Question

How does a dislocation pile-up give the Hall–Petch law in a film grain?

I want to estimate the stress at which slip spreads from grain to grain in a tungsten film with 200 nm columnar grains. My picture is a dislocation source at the centre of a slip line of length d, with a pile-up of edge dislocations against the grain boundary at each end. I would like to treat each side as a single-ended pile-up of length d/2.

How do I get from there to a threshold that varies as d^(−1/2), and what is the prefactor? Does it matter that the two pile-ups attract each other, or that a small grain holds few dislocations? And how do I convert the result into a film stress?

Answer

With each side treated as a single-ended pile-up of length d/2, slip passes the boundary at the applied shear stress

τ_y = τ₀ + [2μbτ_c/(π(1 − ν)d)]^(1/2).

Here μ is the shear modulus, ν Poisson's ratio, b the length of the Burgers vector, τ₀ the friction stress and τ_c the tip stress needed for transmission. When the attraction between the two pile-ups is included, the 2 in the bracket becomes 4. Both results follow from the premises below.

1. Premises and conventions

(P1) The grain and its surroundings form one unbounded, isotropic, linear elastic medium. No image forces from a surface or a substrate act.

(P2) The dislocations are straight, parallel, infinitely long edge dislocations that glide on one plane. The x axis lies along the slip direction, with the source at x = 0 and the boundaries at x = ±L, where L = d/2. A dislocation has the sign s = +1 if a positive shear stress drives it toward +x, and s = −1 otherwise.

(P3) A uniform resolved shear stress τₐ is raised slowly. Each dislocation feels the full friction stress τ₀ against the direction in which τₐ drives it. The effective stress is

τ = τₐ − τ₀,

and we take τ > 0. "Net stress" means τ plus the shear stresses of the dislocations.

(P4) The source emits a pair, s = +1 to the right and s = −1 to the left, whenever the net stress at the source is positive. It needs no activation stress of its own.

(P5) Each boundary holds the leading dislocation at x = ±L. The tip stress τ_tip is the force per unit length needed to hold it, divided by b. Slip passes when τ_tip reaches a constant τ_c that is independent of d.

(P6) Each pile-up is computed as though the other were absent. This is the single-ended treatment.

(P7) A pile-up contains so many dislocations that they can be described by a continuous density.

Section 5 reaches the first result from all seven premises. Section 6 drops P6, and section 7 restores P6 and drops P7.

2. The force on each dislocation

By the Volterra solution for an edge dislocation in the medium of P1, a dislocation of sign s at x′ produces at the point x of its own slip plane the shear stress

sA/(x − x′), with A = μb/[2π(1 − ν)].   (1)

By the Peach–Koehler formula, a shear stress exerts on a dislocation of sign s a glide force per unit length equal to sb times that stress. Write bfᵢ for the force per unit length on dislocation i, counted toward +x, from the applied stress, the friction and the other dislocations. Superposition gives

fᵢ = sᵢτ + A Σ(j≠i) sᵢsⱼ/(xᵢ − xⱼ).   (2)

Like signs therefore repel and unlike signs attract. A free dislocation at rest has fᵢ = 0. By P5, the leader at x = L has f = τ_tip, and the leader at x = −L has f = −τ_tip.

3. The tip stress of a single-ended pile-up

Under P6, keep the n dislocations on the right, all with s = +1, and add equation (2) over all of them.

On the left side, the free dislocations contribute zero and the leader contributes τ_tip. On the right side, the first term gives nτ. In the double sum each pair appears twice, once as A/(xᵢ − xⱼ) and once as A/(xⱼ − xᵢ), and these cancel. Hence

τ_tip = nτ.   (3)

The boundary carries the effective force on the whole pile-up. This step does not use P7. It remains to find how n depends on τ and d.

4. The equilibrium density

Following P7, introduce a signed density ρ(x), so that ρ dx is the number of positive dislocations minus the number of negative ones in dx. The condition fᵢ = 0 says that the net stress vanishes wherever there are free dislocations:

A PV∫ ρ(x′) dx′/(x′ − x) = τ.   (4)

The principal value PV expresses the omission of j = i in (2).

We solve (4) on an arbitrary interval with centre x₀ and half-length w, so that the solution serves in section 6 as well. Put

x = x₀ + w cos θ, x′ = x₀ + w cos φ,

with θ and φ between 0 and π. Admit densities that diverge no faster than the inverse square root of the distance from an end. Then ρ(x′) sin φ is bounded, and we expand it in a cosine series:

ρ(x′) sin φ = Σ(m≥0) cₘ cos mφ.

Since |dx′| = w sin φ dφ and x′ − x = w(cos φ − cos θ), the length w cancels and (4) becomes

A Σ(m≥0) cₘ PV∫₀^π cos mφ dφ/(cos φ − cos θ) = τ.

Glauert's integral, valid for 0 < θ < π and integer m ≥ 0, is

PV∫₀^π cos mφ dφ/(cos φ − cos θ) = π sin mθ/sin θ.

Inserting it and multiplying by sin θ gives

πA Σ(m≥1) cₘ sin mθ = τ sin θ.

The functions sin mθ are orthogonal on this range. Thus c₁ = τ/(πA), all higher coefficients vanish, and c₀ is left free:

ρ = (c₀ + c₁ cos θ)/sin θ, with c₁ = τ/(πA).   (5)

The signed number of dislocations in the interval is

∫ρ dx = w ∫₀^π (c₀ + c₁ cos θ) dθ = πwc₀.   (6)

To fix c₀ we need the net stress to the left of the interval, at x = x₀ + wu with u < −1. From (1) and (5),

τ_net = τ + A ∫₀^π (c₀ + c₁ cos φ) dφ/(u − cos φ).

Write the numerator as (c₀ + c₁u) − c₁(u − cos φ). The second part contributes −πAc₁ = −τ and cancels the leading τ. For the first part use

∫₀^π dφ/(u − cos φ) = −π/(u² − 1)^(1/2), for u < −1.

The result is

τ_net = πA(c₁|u| − c₀)/(u² − 1)^(1/2).   (7)

5. The Hall–Petch law for single-ended pile-ups

Let the right-hand pile-up have its tip at the boundary (θ = 0) and its tail at θ = π.

If c₀ < c₁, the density (5) is negative near the tail, which is impossible for a pile-up of positive dislocations. If c₀ > c₁, the stress (7) tends to −∞ just behind the tail. It would drive the last dislocations backward, and no obstacle is there to hold them. Therefore c₀ = c₁, and (7) reduces to

τ_net = τ [(|u| − 1)/(|u| + 1)]^(1/2).

This is positive at every point behind the tail and falls to zero at the tail. By P4 the source keeps emitting until the tail reaches it. The pile-up then fills 0 < x < L, so x₀ = w = L/2.

On this interval 1 + cos θ = 2x/L and 1 − cos θ = 2(L − x)/L. With c₀ = c₁, equation (5) reads

ρ(x) = (τ/(πA)) [x/(L − x)]^(1/2),

and (6) gives the number of dislocations,

n = (1/2)τL/A = (1/4)τd/A.   (8)

Combining (3) and (8),

τ_tip = (1/4)τ²d/A = π(1 − ν)τ²d/(2μb).   (9)

The effective stress enters twice: it pushes each dislocation, and it sets how many are stored. The slip length enters once, through the number stored. A fixed tip stress thus requires a fixed product τ²d, which is the origin of the exponent −1/2.

Set τ_tip = τ_c, as P5 requires, solve for τ and add the friction stress:

τ_y = τ₀ + [2μbτ_c/(π(1 − ν)d)]^(1/2).   (10)

This is the Hall–Petch law τ_y = τ₀ + k d^(−1/2), with

k = 2(τ_c A)^(1/2) = [2μbτ_c/(π(1 − ν))]^(1/2).   (11)

It holds under P1 to P7. At the threshold, (3) gives n = τ_c/τ, or

n = (1/2)(τ_c d/A)^(1/2).   (12)

Premise P7 therefore amounts to d ≫ 4(A/τ_c).

6. Including the attraction between the pile-ups

Now drop P6. Equation (4) applies to the whole slip line, −L < x < L, so in (5) we take x₀ = 0 and w = L. The source emits pairs, so the signed number (6) is zero and c₀ = 0. With cos θ = x/L,

ρ(x) = (τ/(πA)) x/(L² − x²)^(1/2).   (13)

This density is positive on the right and negative on the left. The net stress vanishes along the line, including at the source, so emission has stopped. The number of dislocations on each side is

N = ∫₀^L ρ dx = τL/(πA).   (14)

Equation (3) cannot be reused, because the forces from the left pile-up do not cancel in a sum over the right one. Instead, multiply (2) by xᵢ and add over the dislocations of both pile-ups.

On the left side, the two leaders give Lτ_tip + (−L)(−τ_tip) = 2τ_tip L. On the right side, each pair contributes

A sᵢsⱼ [xᵢ/(xᵢ − xⱼ) + xⱼ/(xⱼ − xᵢ)] = A sᵢsⱼ.

There are N(N − 1) pairs of like sign and N² pairs of unlike sign, so the pairs add up to −AN. Hence

2τ_tip L = τ Σ sᵢxᵢ − AN.   (15)

Under P7 the remaining sum becomes an integral over (13):

Σ sᵢxᵢ → ∫ xρ dx = (τ/(πA)) L² ∫₀^π cos²θ dθ = (1/2)τL²/A.

The first term on the right of (15) is then (1/2)τ²L²/A, which by (14) equals π²AN²/2. The ratio of the second term to it has the magnitude 2/(π²N) and vanishes in the large-N limit of P7. What remains is

τ_tip = (1/4)τ²L/A = (1/8)τ²d/A.   (16)

This is half of (9). The half has two parts. At the same τ and d, (8) and (14) show that each side stores fewer dislocations, N/n = 2/π. In addition, (14) and (16) give τ_tip = (π/4)Nτ in place of Nτ, because the opposite pile-up pulls them back. The product of 2/π and π/4 is 1/2.

Setting τ_tip = τ_c in (16) gives

τ_y = τ₀ + [4μbτ_c/(π(1 − ν)d)]^(1/2).   (17)

This is the threshold for a central source under P1 to P5 and P7. The exponent is the same as in (10), and the coefficient is √2 k. For given μ, ν, b and τ_c, the single-ended treatment therefore makes the grain-size term too small by the factor 1/√2.

7. Counting the dislocations one by one

Restore P6 and drop P7. Measure the distance behind the boundary by the scaled variable

z = 2τ(L − x)/A.

The leader sits at z = 0. Since xᵢ − xⱼ = −(A/(2τ))(zᵢ − zⱼ), the condition fᵢ = 0 for each of the n − 1 free dislocations becomes

Σ(j≠i) 1/(zᵢ − zⱼ) = 1/2,   (18)

where the sum includes the leader.

Let p(z) be the product of the factors z − zⱼ over the free dislocations. At one of its zeros, p″(zᵢ)/(2p′(zᵢ)) equals the sum of 1/(zᵢ − zⱼ) over the other zeros. The leader adds 1/zᵢ, so (18) says that

zp″ + (2 − z)p′

vanishes at every zero of p. This expression is a polynomial of the same degree n − 1 as p, so it is a multiple of p. Comparing the highest powers shows that the multiple is −(n − 1):

zp″ + (2 − z)p′ + (n − 1)p = 0.

This is Laguerre's associated equation. The free dislocations sit at the zeros of the associated Laguerre polynomial of degree n − 1 and order 1.

The source lies at z = Z, where Z = τd/A. By (1), the net stress there is

τ [1 − 2 Σ 1/(Z − zⱼ)],

with the sum over all n dislocations. As Z increases beyond the largest zⱼ, the sum falls monotonically from +∞ to zero. The net stress thus turns positive at a single value Zₙ, defined by

Σ 1/(Zₙ − zⱼ) = 1/2.   (19)

By P4, dislocation number n + 1 is emitted when τ passes

τₙ = AZₙ/d.   (20)

The zeros of successive Laguerre polynomials interlace. Going from n to n + 1 therefore moves the terms of the sum to larger zⱼ and adds one more positive term, so Zₙ increases with n. The count n rises in steps with τ, and by (3) slip passes at the lowest τ for which nτ ≥ τ_c.

8. From shear stress to film stress

Let the grain be a column of width D between two parallel boundaries normal to the film plane. Take the dislocation lines parallel to both the film plane and these boundaries. Let the slip direction be inclined to the film plane at an angle ψ, with 0 < ψ < π/2. The slip length is then

d = D/cos ψ.   (21)

To apply P1, we take the film to be thick compared with d and the slip line to lie far from both of its faces.

Choose axis 1 across the column, axis 2 along the dislocation lines and axis 3 normal to the film. The slip direction is (cos ψ, 0, sin ψ), and the normal to the slip plane is (sin ψ, 0, −cos ψ). An equal biaxial film stress σ has the components σ₁₁ = σ₂₂ = σ, with all others zero. Its traction on the slip plane is (σ sin ψ, 0, 0), and projecting this on the slip direction gives

τₐ = σ sin ψ cos ψ.

Slip therefore passes the boundary at the film stress

σ_y = τ_y/(sin ψ cos ψ).   (22)

At fixed ψ, equations (21) and (22) turn either (10) or (17) into a constant plus a term proportional to D^(−1/2).

9. Numerical illustration

Represent the tungsten film with columns of width D = 200 nm by a model film with these assumed parameters:

shear modulus μ = 160 GPa
Poisson's ratio ν = 0.3
Burgers vector b = 0.27 nm
friction stress τ₀ = 0.3 GPa
transmission stress τ_c = 10 GPa
inclination ψ = 45°

The results below belong to this model and are not measured properties of tungsten.

Equation (1) gives A = 9.82 N/m, and (21) gives d = 283 nm. The factor sin ψ cos ψ is 0.50. The length 4(A/τ_c) that enters the condition for P7 is 3.93 nm.

For single-ended pile-ups, (11) gives k = 0.627 MPa·m^(1/2), and the grain-size term is k d^(−1/2) = 1.18 GPa. By (12), each pile-up holds n = 8.5 dislocations in the continuum description. Equations (10) and (22) give

τ_y = 1.48 GPa and σ_y = 2.96 GPa.

Counting the same single-ended pile-up one by one, (19) gives Z₉ = 31.0, so by (20) the tenth dislocation is emitted at τ₉ = 1.08 GPa. Just before that, nine dislocations produce a tip stress of 9.68 GPa, which is below τ_c. Just after it, ten produce 10.8 GPa, which is above τ_c. Slip therefore passes at τ = τ₉, which is 8.8% below the continuum value of the grain-size term, and the film stress is 2.75 GPa.

For the two interacting pile-ups in the continuum description, the coefficient is √2 k = 0.886 MPa·m^(1/2). The grain-size term is 1.67 GPa, which is 41% above the single-ended continuum value, and (14) gives N = 7.6 dislocations on each side. Equations (17) and (22) give

τ_y = 1.97 GPa and σ_y = 3.93 GPa.

The plot below shows the film stress σ_y from (22) against the column width D for the two continuum thresholds (10) and (17), with ψ = 45° and the other assumed parameters held fixed. Both curves fall as D^(−1/2) toward the friction level τ₀/(sin ψ cos ψ) = 0.60 GPa, and at every width the interacting pile-ups lie √2 times as far above that level as the single-ended ones. The point is the one-by-one count at D = 200 nm, where counting lowers the single-ended threshold by less than the attraction raises it.

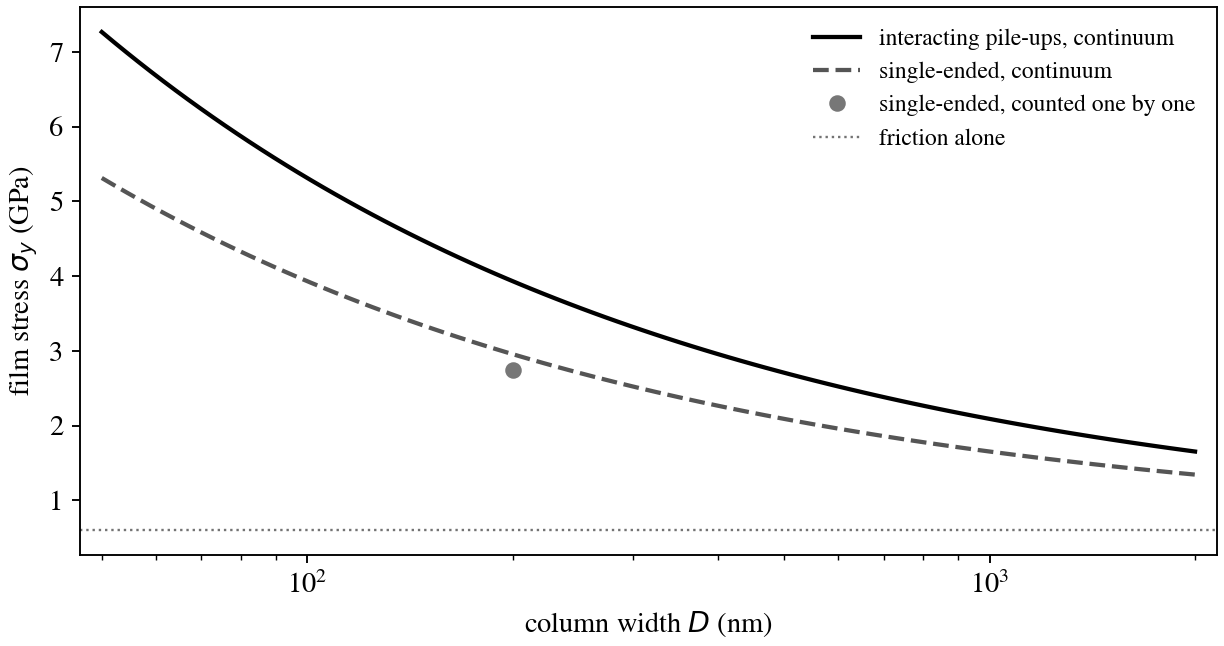

